## Electromigration against a back stress

**Conventions.** A straight conductor of uniform cross-section occupies $0\le x\le L$. The electric current density $j>0$ points along $+x$, so electrons travel towards $x=0$ (the anode end) and enter at $x=L$ (the cathode end). The elementary charge is $e>0$. The hydrostatic stress $\sigma$ is positive in tension, $\Omega$ is the atomic volume, and $c=1/\Omega$ is the atom density of the unstressed metal. The temperature $T$, resistivity $\rho$, diffusivity $D$ and current density are uniform and constant, and $k$ is Boltzmann's constant. The effective charge number $Z^*$ is taken to be negative.

### Problem 1. The atom flux

Vacancies are in local equilibrium with the stress. Obtain the atom flux $J$ along $+x$ from linear irreversible thermodynamics, to first order in $\sigma$.

**Solution.** When an atom is added at a site that creates new volume $\Omega$, the surrounding tension does work $\sigma\Omega$. The chemical potential is therefore
$$\mu=\mu_0-\Omega\sigma .$$
At uniform temperature the dissipation per volume is $J(-\partial\mu/\partial x)+jE$, where $E$ is the electric field. The linear law for the atoms is
$$J=L_{11}\left(-\frac{\partial\mu}{\partial x}\right)+L_{12}E .$$
The second law requires $L_{11}\ge 0$. Define $D$ by $L_{11}=cD/kT$ and $Z^*$ by $L_{12}=Z^*e\,L_{11}$. Adopt Ohm's law $E=\rho j$, which leaves out any current driven by the stress gradient. Then
$$J=\frac{cD}{kT}\left(Z^*e\rho j+\Omega\frac{\partial\sigma}{\partial x}\right).\tag{1}$$
With $Z^*<0$ the first term drives atoms towards the anode. A stress that rises towards the cathode drives them back.

### Problem 2. The Blech product and the drift above it

No atoms cross the ends. The line sustains a stress difference between its ends up to $\Delta\sigma$; beyond this the stress is relieved. Find the largest product $jL$ for which a state without flux exists. Then find the drift velocity when relief holds the end difference at $\Delta\sigma$, atoms can pass the ends, and the flux is steady.

**Solution.** Setting $J=0$ in (1) gives the constant gradient
$$\frac{\partial\sigma}{\partial x}=G,\qquad G=\frac{|Z^*|e\rho j}{\Omega}.\tag{2}$$
The end difference is $GL$, and the condition $GL\le\Delta\sigma$ becomes
$$jL\le (jL)_c=\frac{\Omega\,\Delta\sigma}{|Z^*|e\rho}.\tag{3}$$
Above this product, a steady flux is uniform along the line, so by (1) the stress gradient is uniform and equals $\Delta\sigma/L$. The velocity towards the anode is $v=-J/c$:
$$v=\frac{D|Z^*|e\rho}{kT}\left(j-\frac{(jL)_c}{L}\right).\tag{4}$$
It vanishes at the threshold and grows linearly with the excess current density.

### Problem 3. The Korhonen equation

The line is confined at fixed volume. A change $dC$ in its atom density $C$ changes the stress by $d\sigma=-B\,dC/C$, where $B$ is the effective modulus of the line and its confinement. Derive the evolution equation for $\sigma$, to first order in $\sigma/B$.

**Solution.** Added atoms compress the line, which accounts for the minus sign. Atom conservation reads $\partial C/\partial t=-\partial J/\partial x$. To the stated order $C$ may be replaced by $1/\Omega$ in the prefactor, so
$$\frac{\partial\sigma}{\partial t}=B\Omega\frac{\partial J}{\partial x}.$$
Inserting (1) with $c=1/\Omega$ gives
$$\frac{\partial\sigma}{\partial t}=\frac{\partial}{\partial x}\left[\kappa\left(\frac{\partial\sigma}{\partial x}+\frac{Z^*e\rho j}{\Omega}\right)\right],\qquad \kappa=\frac{DB\Omega}{kT}.\tag{5}$$
For $Z^*<0$ the inner bracket is $\partial\sigma/\partial x-G$. Stress thus diffuses with diffusivity $\kappa$, and the current enters through the end conditions.

### Problem 4. Stress build-up between blocked ends

The line is free of stress when the current is switched on at $t=0$, and both ends are blocked. Solve (5), and identify the relaxation time.

**Solution.** Blocked ends require $\partial\sigma/\partial x=G$ at $x=0$ and $x=L$. Integrating (5) over the line shows that $\int_0^L\sigma\,dx$ keeps its initial value, zero. The steady state is therefore $G(x-L/2)$.

The remainder has zero slope at both ends, so it is a sum of modes $\cos(n\pi x/L)$, each decaying at the rate $n^2\pi^2\kappa/L^2$. The initial condition fixes their amplitudes:
$$a_n=-\frac{2}{L}\int_0^L G\left(x-\frac L2\right)\cos\frac{n\pi x}{L}\,dx=\frac{2GL\,[1-(-1)^n]}{n^2\pi^2}.$$
Even modes drop out, leaving
$$\sigma=G\left(x-\frac L2\right)+\frac{4GL}{\pi^2}\sum_{n\ \mathrm{odd}}\frac{1}{n^2}\cos\frac{n\pi x}{L}\,e^{-n^2t/\tau},\qquad \tau=\frac{L^2}{\pi^2\kappa},\tag{6}$$
where $n$ runs over positive odd integers. The slowest mode, $n=1$, sets the relaxation time $\tau$.

### Problem 5. When is the stress limit reached?

Find the end difference as a function of time. Show that it stays below $\Delta\sigma$ when $jL<(jL)_c$, and find the leading short-time law for the onset of relief when $jL>(jL)_c$.

**Solution.** Put $\theta=t/\tau$. From (6), the end difference divided by its final value $GL$ is
$$S(\theta)=1-\frac{8}{\pi^2}\sum_{n\ \mathrm{odd}}\frac{e^{-n^2\theta}}{n^2}.\tag{7}$$
Since $\sum_{n\ \mathrm{odd}}n^{-2}=\pi^2/8$, $S(0)=0$. The derivative
$$\frac{dS}{d\theta}=\frac{8}{\pi^2}\sum_{n\ \mathrm{odd}}e^{-n^2\theta}$$
is positive, so $S$ rises steadily towards 1. The end difference remains below $GL$, which is less than $\Delta\sigma$ when $jL<(jL)_c$.

Above the threshold, relief begins when $GL\,S=\Delta\sigma$, that is, when
$$S(\theta_c)=\frac{(jL)_c}{jL}.\tag{8}$$
For $\theta\to0$, the points $u=n\sqrt\theta$ have spacing $2\sqrt\theta$. The sum tends to an integral:
$$\sum_{n\ \mathrm{odd}}e^{-n^2\theta}\to\frac{1}{2\sqrt\theta}\int_0^\infty e^{-u^2}du=\frac{\sqrt\pi}{4\sqrt\theta}.$$
Integration from $S(0)=0$ gives $S\to4\sqrt\theta/\pi^{3/2}$. With (8) and $\tau=L^2/(\pi^2\kappa)$, the onset time is, to leading order,
$$t_c=\frac{\pi}{16\kappa}\left[\frac{(jL)_c}{j}\right]^2.\tag{9}$$
At this order the length cancels, and the onset time varies as $j^{-2}$.

### Problem 6. Two tin solder bumps

Two model tin solder bumps have heights of 80 µm and 15 µm. Each is a cylinder carrying 5000 A/cm² along its axis at 400 K. Pads block the atom flux at both ends, and a stiff surround provides the confinement of Problem 3. The bumps start free of stress.

The following model parameters are assumed:

| Quantity | Assumed value |
|---|---|
| $Z^*$ | −20 |
| $\rho$ | 1.5 × 10⁻⁷ V m/A |
| $\Omega$ | 0.027 nm³ |
| $\Delta\sigma$ | 20 MPa |
| $B$ | 50 GPa |
| $D$ | 10⁻¹⁵ m²/s |

Decide which bump reaches a state without drift. For the other, find the onset time of stress relief and the subsequent steady drift velocity under the conditions of Problem 2.

**Solution.** Equation (3) gives the threshold
$$(jL)_c=\frac{\Omega\,\Delta\sigma}{|Z^*|e\rho},$$
which equals 11.2 A/cm. Equation (5) gives a stress diffusivity $\kappa$ of 2.44 × 10⁻¹³ m²/s. The two bumps then compare as follows:

| | Tall bump | Short bump |
|---|---|---|
| Height (µm) | 80 | 15 |
| $jL$ (A/cm) | 40.0 | 7.50 |
| $jL/(jL)_c$ | 3.56 | 0.668 |
| $\tau$ (s) | 2650 | 93.3 |
| State without drift | no | yes |

*Short bump.* Its product lies below the threshold. The stress difference approaches $GL$, here 13.4 MPa, shared equally between tension at the cathode pad and compression at the anode pad. The back stress then balances the electron wind, and the atom flux vanishes.

*Tall bump.* Its product exceeds the threshold, so the stress limit is reached before the balance. Solving (8) with the series (7) gives $\theta_c$ as 0.153, or an onset time of 406 s. The short-time law (9) gives 406 s.

The stress differences in the two bumps rise together at first. The curves show $GL\,S(t/\tau)$ from (7) for both heights at 5000 A/cm² and 400 K, with blocked ends and relief left out. The short bump levels off below $\Delta\sigma$, while the tall one continues upward and crosses the limit at the onset time.

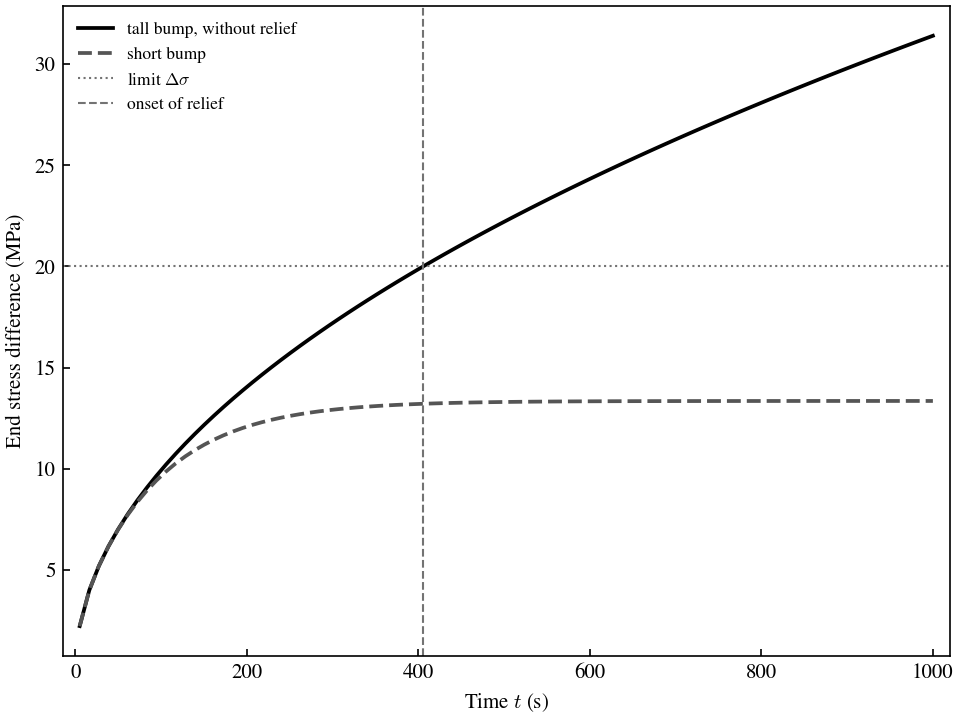

If relief then holds the end difference at $\Delta\sigma$ and atoms can pass the ends, (4) gives a steady drift of 0.00313 nm/s towards the anode. At the same current density, the model therefore separates the two bumps by height: the short one comes to rest, while the tall one drifts.